# Appendix: Germanium pile-up ahead of a receding oxidation front in SiGe

## Premises and conventions

A cycle of thermal atomic layer etching oxidises a thin layer of a Si–Ge alloy and removes the oxide. The etch per cycle $e$ is the thickness of alloy consumed, and $t_c$ is the cycle time. The front between alloy and oxide is treated as moving uniformly at the average speed

$$v=\frac{e}{t_c}.$$

The coordinate $z\ge 0$ is the distance from this front into the alloy. The Ge fraction of the alloy atoms is $c(z,t)$, and its value at the front is $c_s=c(0,t)$. The further premises are:

1. The alloy has a constant atomic density $N$. Ge and Si exchange places with a constant interdiffusion coefficient $D$.
2. The alloy is deep enough to be treated as semi-infinite, with $c\to c_0$ and $\partial c/\partial z\to 0$ at large $z$, where $0<c_0<1$.
3. Of the atoms that enter the oxide, a fraction $q\,c_s$ is Ge, with a constant uptake factor $q>0$. No Ge returns from the oxide.

No smallness of $c_0$ is assumed. The problem is linear in $c$ because $N$, $D$ and $q$ are constant.

## General statement

In the frame of the front the alloy drifts towards $z=0$ at speed $v$. The number of Ge atoms that pass a plane towards the front, per area and time, is $N j$ with

$$j=D\frac{\partial c}{\partial z}+v\,c,\qquad \frac{\partial c}{\partial t}=\frac{\partial j}{\partial z}.$$

In the steady state $j$ is the same at every depth. Far from the front it equals $v c_0$, and at the front it equals the uptake $v q c_s$. Hence

$$v c_0=v q c_s\quad\Rightarrow\quad c_s=\frac{c_0}{q}.$$

With $j=vc_0$ the flux law becomes $D\,c'+v(c-c_0)=0$, whose solution is

$$c(z)=c_0+\left(\frac{c_0}{q}-c_0\right)e^{-vz/D}.$$

The areal excess of Ge over the uniform alloy is

$$S=N\int_0^\infty (c-c_0)\,dz=N c_0\left(\frac1q-1\right)\frac{D}{v}.$$

The condition $c_s\le 1$ requires $q\ge c_0$. Within this range the sign of $S$ depends on $q$:

- For $c_0\le q<1$ Ge piles up.
- For $q=1$ the alloy stays uniform.
- For $q>1$ the same formula describes a Ge-depleted zone, with $S<0$.

For $q<c_0$ the balance would need $c_s>1$, so a constant $q$ of this size has no admissible steady state.

## The two-plane model

The profile contains two things to be shown, an interface value and a decay with depth. Two planes suffice: plane 0 at the front, with Ge fraction $c_s$, and plane 1 at depth $a$, with Ge fraction $c_1$. Alloy from below feeds plane 1 with the steady flux $vc_0$.

**The link between the planes.** For a constant flux $j$ the law $Dc'+vc=j$ has the solution

$$c(z)=\frac{j}{v}+\left(c_s-\frac{j}{v}\right)e^{-vz/D}.$$

Setting $c(a)=c_1$ and writing $r=e^{-va/D}$ gives

$$j=v\,\frac{c_1-r\,c_s}{1-r}.$$

**The two balances.** The flux through the link equals the uptake at plane 0 and the feed at plane 1:

$$c_1-r c_s=(1-r)\,q\,c_s,\qquad c_1-r c_s=(1-r)\,c_0.$$

In matrix form,

$$\begin{pmatrix}-\left[r+(1-r)q\right] & 1\\ -r & 1\end{pmatrix}\begin{pmatrix}c_s\\ c_1\end{pmatrix}=\begin{pmatrix}0\\ (1-r)c_0\end{pmatrix}.$$

The determinant is $-(1-r)q$. It is nonzero, so the solution is unique:

$$c_s=\frac{c_0}{q},\qquad c_1=c_0+r\left(\frac{c_0}{q}-c_0\right).$$

These are the values of the general profile at $z=0$ and $z=a$, for any spacing $a>0$.

**The excess.** Integrating $v(c-c_0)=-Dc'$ between the planes, and then from plane 1 to large depth, gives two contributions:

$$S_{01}=\frac{ND}{v}(c_s-c_1),\qquad S_{1\infty}=\frac{ND}{v}(c_1-c_0).$$

In the sum $c_1$ cancels. What remains is $S=(ND/v)(c_s-c_0)$, the general result.

## What the link contributes

A cruder link replaces the gradient by a finite difference and takes the drift from plane 1:

$$j=v c_1+\frac{D}{a}(c_1-c_s).$$

With $j=vc_0$ the deviation from $c_0$ then falls between the planes by the factor

$$r'=\frac{1}{1+va/D}.$$

The interface value $c_0/q$ is unchanged, since it follows from feed and uptake alone. The value at plane 1 does change. Because $e^x>1+x$ for $x>0$, the factor $r'$ is larger than $r$, and the crude link overstates the pile-up at depth $a$. Dividing the gap into $n$ equal crude links gives

$$\lim_{n\to\infty}\left(1+\frac{va}{nD}\right)^{-n}=e^{-va/D}=r.$$

The exact link is therefore the limit of a chain of simple exchange steps.

## Numbers for a doubled cycle time

The model alloy has $c_0=$ 0.3, an etch per cycle of 0.4 nm and a first cycle time of 60 s. The second process has a cycle time of 120 s and the same etch per cycle. Plane 1 lies at $a=$ 2 nm. The assumed parameters are $q=$ 0.5, $D=$ 2 × 10⁻¹⁶ cm²/s and $N=$ 5 × 10²² cm⁻³. All three are taken to be the same in both processes. The results belong to this model alloy.

The link factor is $r=$ 0.513 for the first process and 0.717 for the second. Solving the two balances gives the following values.

| Quantity | First process | Doubled cycle time |
|---|---:|---:|
| Average speed $v$ (nm/s) | 0.00667 | 0.00333 |
| Decay length $D/v$ (nm) | 3 | 6 |
| $c_s$, two planes | 0.600 | 0.600 |
| $c_s$, general statement | 0.600 | 0.600 |
| $c_1$, two planes | 0.454 | 0.515 |
| $c(a)$, general statement | 0.454 | 0.515 |
| Excess between the planes (cm⁻²) | 2.19 × 10¹⁵ | 2.55 × 10¹⁵ |
| Excess beyond plane 1 (cm⁻²) | 2.31 × 10¹⁵ | 6.45 × 10¹⁵ |
| Total excess $S$ (cm⁻²) | 4.50 × 10¹⁵ | 9.00 × 10¹⁵ |

In the first process the crude link would give $c_1=$ 0.480 in place of 0.454.

The effect of the longer cycle can be read from the closed forms. At fixed $e$, doubling $t_c$ halves $v$, so that

$$\frac{D}{v}\to 2\frac{D}{v},\qquad r\to\sqrt r,\qquad c_s\to c_s,\qquad S\to 2S.$$

The slower process leaves the interface composition as it was and makes the enriched zone twice as deep. The added Ge is stored in this greater depth.

The Ge fraction $c(z)$ in the steady state is plotted against the distance $z$ from the front for cycle times of 60 s and 120 s, with $c_0=$ 0.3, $e=$ 0.4 nm, $q=$ 0.5 and $D=$ 2 × 10⁻¹⁶ cm²/s held fixed. Both curves start from the same interface value $c_0/q$, but the one for the doubled cycle time falls more slowly towards $c_0$. The vertical line marks plane 1 at $a=$ 2 nm, where the slower process already has the higher Ge fraction.

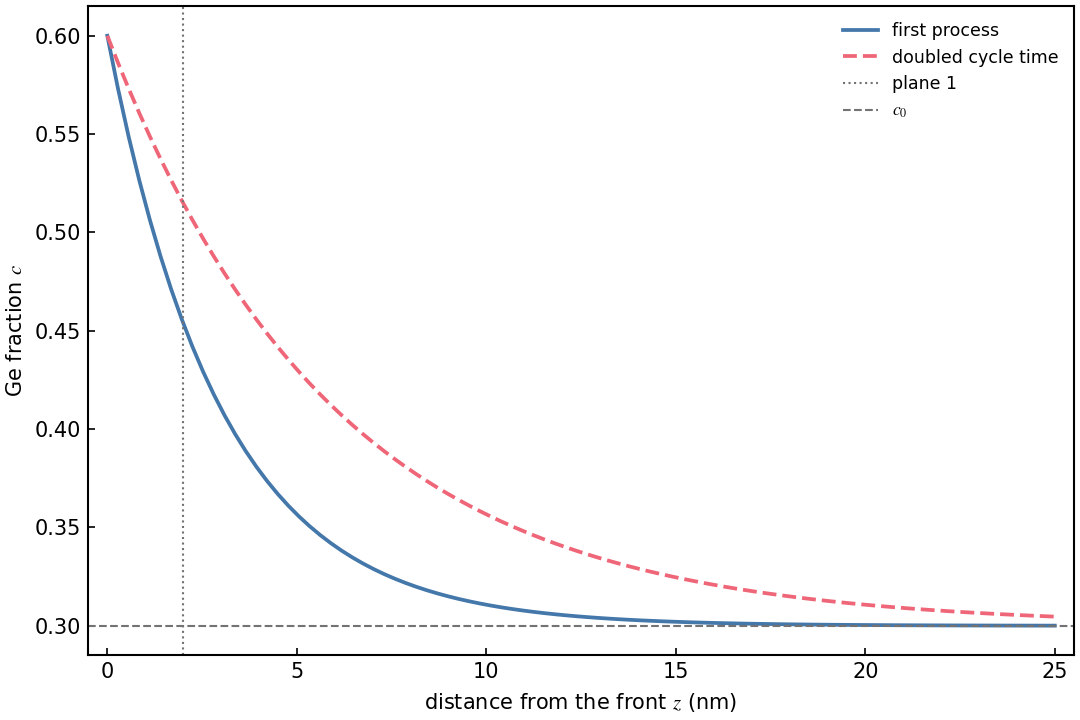

At the lower limit $q=c_0$ the interface is pure Ge, and the excess takes its largest admissible value at given $v$:

$$S_{\max}=N(1-c_0)\frac{D}{v}.$$

This is 1.05 × 10¹⁶ cm⁻² for the first process and 2.10 × 10¹⁶ cm⁻² for the second.

## Etched depth needed to build the pile-up

Let the front start at $t=0$ in uniform alloy, with $q\ne 1$ and $q\,c_0\le 1$. For the deviation $u=c-c_0$, the Laplace transform $\hat u(z,s)=\int_0^\infty u\,e^{-st}dt$ obeys

$$D\hat u''+v\hat u'=s\hat u,\qquad D\hat u'(0)+(1-q)v\left[\hat u(0)+\frac{c_0}{s}\right]=0.$$

The solution that decays with depth is $\hat u(0,s)\,e^{-\lambda z}$ with

$$\lambda=\frac{v+\sqrt{v^2+4Ds}}{2D},\qquad \hat u(0,s)=\left(\frac{c_0}{q}-c_0\right)\frac{F(s)}{s},\qquad F(s)=\frac{q v}{D\lambda-(1-q)v}.$$

Since $F(0)=1$, the pole at $s=0$ gives the steady interface value. The remaining singularities lie at negative $s$. They are the branch cut $s\le -v^2/(4D)$ and, for $q<1/2$, a pole at $s=-q(1-q)v^2/D$. The interface fraction therefore relaxes to $c_0/q$.

The mean lag of this relaxation is

$$\tau=\int_0^\infty\left[1-\frac{c_s(t)-c_0}{c_0/q-c_0}\right]dt=-F'(0)=\frac{D}{q v^2}.$$

During $\tau$ the front consumes the depth $v\tau=D/(qv)$, which takes $\tau/t_c=D t_c/(q e^2)$ cycles.

| Lag of the interface fraction | First process | Doubled cycle time |
|---|---:|---:|
| Time $\tau$ (s) | 900 | 3600 |
| Consumed depth $v\tau$ (nm) | 6 | 12 |
| Cycles $\tau/t_c$ | 15 | 30 |

Doubling the cycle time doubles both the consumed depth and the number of cycles in the lag, and it multiplies the lag time by four.

The same lag follows from the Ge balance. The excess grows at the rate $Nv(c_0-qc_s)=Nvq(c_0/q-c_s)$. Integrated over all times this gives $S=Nvq(c_0/q-c_0)\,\tau$. Inserting $S=N(c_0/q-c_0)D/v$ returns $\tau=D/(qv^2)$.

## Summary of the comparison

| Feature | Two-plane model | General statement |
|---|---|---|
| Interface fraction | $c_0/q$ | $c_0/q$ |
| Deviation at depth $a$ | $r(c_0/q-c_0)$ | $(c_0/q-c_0)e^{-va/D}$ |
| Areal excess | $(ND/v)(c_s-c_0)$ | $Nc_0(1/q-1)D/v$ |
| Admissible uptake | $q\ge c_0$ | $q\ge c_0$ |
| Pile-up | $c_0\le q<1$ | $c_0\le q<1$ |

With $r=e^{-va/D}$ and $c_s=c_0/q$ the two columns are identical. They hold for uniform recession into a semi-infinite alloy with constant $N$, $D$ and $q$.